# Why does a small polaron drift more slowly when the field gets stronger?

**Question.** I am modelling an oxide superlattice in which a carrier self-traps in one layer and hops to the next identical layer, 2 nm away. The hops are non-adiabatic, and the lattice relaxes fully after each one. Shouldn't a stronger field along the stack keep making the carrier faster? My model gives a velocity maximum and then a negative slope. What is the drift velocity as a function of field, and can it be derived in two independent ways?

---

**Answer.** The maximum belongs to the model. Let $F>0$ be the magnitude of the uniform field in the stack, $a$ the hop period and $e>0$ the magnitude of the carrier's charge. I count velocity $v$ as positive along the electric force. Each hop along the force lowers the site energy by $\Delta=eFa$. The result is

$$
v=2aW_0\,\sinh\!\left(\frac{eFa}{2k_BT}\right)\exp\!\left[-\frac{(eFa)^2}{16E_ak_BT}\right],
$$

where $W_0$ is the zero-field hop rate to one chosen neighbour and $E_a$ is the zero-field activation energy. Let $J$ be the electronic transfer energy between adjacent layers, and let $J$ and $E_a$ be independent of $F$.

## Derivation 1: classical lattice crossings

Describe the lattice distortion that distinguishes two adjacent layers by one classical coordinate $q$ with stiffness $K$. With the carrier in the initial or the final layer, the energies are

$$
U_i=\tfrac12Kq^2,\qquad U_f=\tfrac12K(q-d)^2-\Delta .
$$

Define the reorganisation energy $\lambda=\tfrac12Kd^2$. The energies cross at

$$
q_*=\frac{\lambda-\Delta}{Kd},\qquad U_i(q_*)=\frac{(\lambda-\Delta)^2}{4\lambda}.
$$

At $\Delta=0$ the crossing lies at $\lambda/4$, so $E_a=\lambda/4$.

If $q$ passes the crossing at speed $|u|$, the energy difference changes at the rate $Kd|u|$. The Landau–Zener formula gives the hop probability, to lowest order in $J^2$, as

$$
P(u)=1-\exp\!\left(-\frac{2\pi J^2}{\hbar Kd|u|}\right)\simeq\frac{2\pi J^2}{\hbar Kd|u|}.
$$

Thermal equilibrium in the initial layer gives independent distributions of $q$ and $u$. With $f(u)$ the normalised Maxwell distribution, passages in both directions contribute

$$
W(\Delta)=p(q_*)\int_{-\infty}^{\infty}du\,f(u)\,|u|\,P(u)
=\frac{2\pi J^2}{\hbar Kd}\sqrt{\frac{K}{2\pi k_BT}}\;e^{-U_i(q_*)/k_BT}.
$$

The speed has cancelled. Since $Kd=\sqrt{2\lambda K}$,

$$
W(\Delta)=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\;
\exp\!\left[-\frac{(\lambda-\Delta)^2}{4\lambda k_BT}\right].
$$

A hop against the force has $\Delta\to-\Delta$. Insert $\lambda=4E_a$ and expand the square:

$$
W(\pm\Delta)=W_0\,e^{\pm\Delta/2k_BT}\,e^{-\Delta^2/16E_ak_BT},\qquad
W_0=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{4E_ak_BT}}\;e^{-E_a/k_BT}.
$$

Now let $P_n$ be the probability of finding the carrier in layer $n$:

$$
\dot P_n=W(\Delta)P_{n-1}+W(-\Delta)P_{n+1}-[W(\Delta)+W(-\Delta)]P_n .
$$

Multiplying by $na$ and summing over $n$ gives the rate of change of the mean position,

$$
v=a[W(\Delta)-W(-\Delta)].
$$

The difference of the two exponentials is $2\sinh(\Delta/2k_BT)$, which gives the stated result.

## Derivation 2: quantum phonons and a shift in complex time

Here the lattice consists of quantum normal modes with frequencies $\omega_j$ and annihilation operators $b_j$. Moving the carrier by one layer displaces each mode. At zero field the two vibrational Hamiltonians are related by

$$
H_f=DH_iD^\dagger,\qquad D=\prod_j\exp[\sqrt{S_j}(b_j^\dagger-b_j)],
$$

where $S_j$ is the Huang–Rhys factor. The reorganisation energy is $\lambda=\sum_jS_j\hbar\omega_j$.

Writing the energy delta function of Fermi's golden rule as a time integral gives

$$
W(\Delta)=\frac{J^2}{\hbar^2}\int_{-\infty}^{\infty}dt\,e^{i\Delta t/\hbar}\,
\langle D(t)D^\dagger(0)\rangle .
$$

The average is taken in thermal equilibrium under $H_i$. For one mode, put $A(t)=\sqrt S(b^\dagger e^{i\omega t}-be^{-i\omega t})$. Then

$$
[A(t),A(0)]=2iS\sin\omega t,\qquad
\langle[A(t)-A(0)]^2\rangle=-2S\coth x\,(1-\cos\omega t),
$$

with $x=\hbar\omega/2k_BT$. Combining the exponentials $e^{A(t)}e^{-A(0)}$ and using the Gaussian thermal average yields $\langle D(t)D^\dagger(0)\rangle=e^{-g(t)}$, where

$$
g(t)=\sum_jS_j\left[\coth x_j\,(1-\cos\omega_jt)+i\sin\omega_jt\right].
$$

Take a continuous phonon spectrum with finite $\sum_jS_j\coth x_j$, for which the oscillating sums decay at long times. The remaining constant in $e^{-g}$ contributes a term proportional to $\delta(\Delta)$, which vanishes for $\Delta\ne0$. Let the rest decay fast enough for the contour to be moved to $t=s-i\hbar/2k_BT$. On the new contour,

$$
g=\sum_jS_j\left[\coth x_j-\frac{\cos\omega_js}{\sinh x_j}\right],
$$

which is real and even in $s$. The field factor becomes $e^{\Delta/2k_BT}e^{i\Delta s/\hbar}$. Hence

$$
W(\Delta)=e^{\Delta/2k_BT}G(\Delta),\qquad
G(\Delta)=\frac{J^2}{\hbar^2}\int_{-\infty}^{\infty}ds\,\cos\!\left(\frac{\Delta s}{\hbar}\right)e^{-g}.
$$

Because $G(-\Delta)=G(\Delta)$, the hyperbolic sine will appear before any classical limit is taken.

For transport, consider a steady state with the same small occupation $p$ in every layer. The net particle current through each gap is $p[W(\Delta)-W(-\Delta)]$. Dividing by the line density $p/a$ gives

$$
v=2a\sinh\!\left(\frac{\Delta}{2k_BT}\right)G(\Delta).
$$

It remains to find $G$. Take $\hbar\omega_j/k_BT\to0$ at fixed $\lambda$, $\Delta$ and $T$, and set $s=\hbar\tau$. At fixed $\tau$,

$$
g\to\sum_jS_j\hbar\omega_j\left[\frac{1}{4k_BT}+k_BT\tau^2\right]
=\frac{\lambda}{4k_BT}+\lambda k_BT\tau^2 .
$$

With no later recurrence contributing, the Gaussian integral gives

$$
G(\Delta)=\frac{J^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\;
e^{-\lambda/4k_BT}\,e^{-\Delta^2/4\lambda k_BT}.
$$

At $\Delta\to0$ this is $W_0$ with $E_a=\lambda/4$. The second exponential is therefore $\exp(-\Delta^2/16E_ak_BT)$, and the same velocity law follows.

## Where the slope changes sign

For $\Delta\ll2k_BT$ and $\Delta^2\ll16E_ak_BT$, the law is ohmic:

$$
v\simeq\mu F,\qquad \mu=\frac{ea^2W_0}{k_BT}.
$$

If $E_a\ge k_BT/4$, the first condition implies the second.

Setting the derivative of $\ln v$ to zero gives

$$
\Delta_m\tanh\!\left(\frac{\Delta_m}{2k_BT}\right)=4E_a .
$$

The left side rises steadily from zero without bound, so there is one maximum. Since $\tanh<1$ and $\coth$ decreases,

$$
4E_a<\Delta_m<4E_a\coth(2E_a/k_BT).
$$

Thus $eFa\simeq4E_a$ at the maximum when $2E_a\gg k_BT$. Beyond it, $dv/dF<0$. At fixed carrier density $n$, the differential conductivity $en\,dv/dF$ is negative too.

The cause is visible in the forward barrier $(4E_a-\Delta)^2/16E_a$. It vanishes at $\Delta=4E_a$ and grows again when the field supplies more energy than the reorganisation energy.

For a model stack at 300 K, take assumed values $E_a=$ 0.1 eV and $J=$ 1 meV. Then $W_0=$ 5.53 × 10⁸ s⁻¹ and $\mu=$ 8.56 × 10⁻⁴ cm² V⁻¹ s⁻¹. The maximum lies at $F=$ 0.200 V/nm, with $v=$ 53.0 m/s.

| $F$ (V/nm) | $eFa$ (eV) | $v$ (m/s) |
|---:|---:|---:|
| 0.005 | 0.0100 | 0.430 |
| 0.1 | 0.200 | 20.1 |
| 0.2 | 0.400 | 53.0 |
| 0.25 | 0.500 | 41.6 |

The last row shows the drop in velocity beyond the maximum.

Setting the derivative of $\ln v$ to zero gave a single maximum, which the plot shows for the model stack, with $T=$ 300 K, $a=$ 2 nm, $E_a=$ 0.1 eV and $J=$ 1 meV held fixed. The velocity starts along the ohmic line $\mu F$, climbs well above it up to the marked field, and then falls back through the line towards zero.

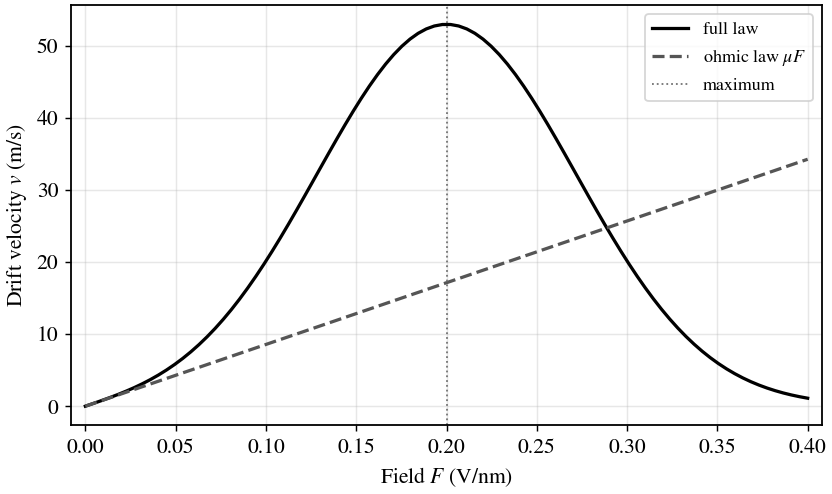

## What each route assumes

**Both routes** assume identical layers, nearest-neighbour hops, a uniform field, low carrier occupation, harmonic lattice energies with equal stiffness before and after a hop, and rates to lowest order in $J^2$. Full relaxation means that the lattice reaches equilibrium around the carrier before its next hop, so successive hops are uncorrelated.

**Derivation 1** also assumes one classical coordinate, a Maxwell–Boltzmann distribution, constant speed through each crossing and independent passages. It obtains the velocity from the mean position of one carrier.

**Derivation 2** also assumes a continuous phonon spectrum with the stated decay and no contributing recurrences. Its factor $\sinh(eFa/2k_BT)$ needs thermal equilibrium of the initial vibrations but no classical limit; the Gaussian field factor needs that limit. It obtains the velocity from the current in a uniformly occupied stack.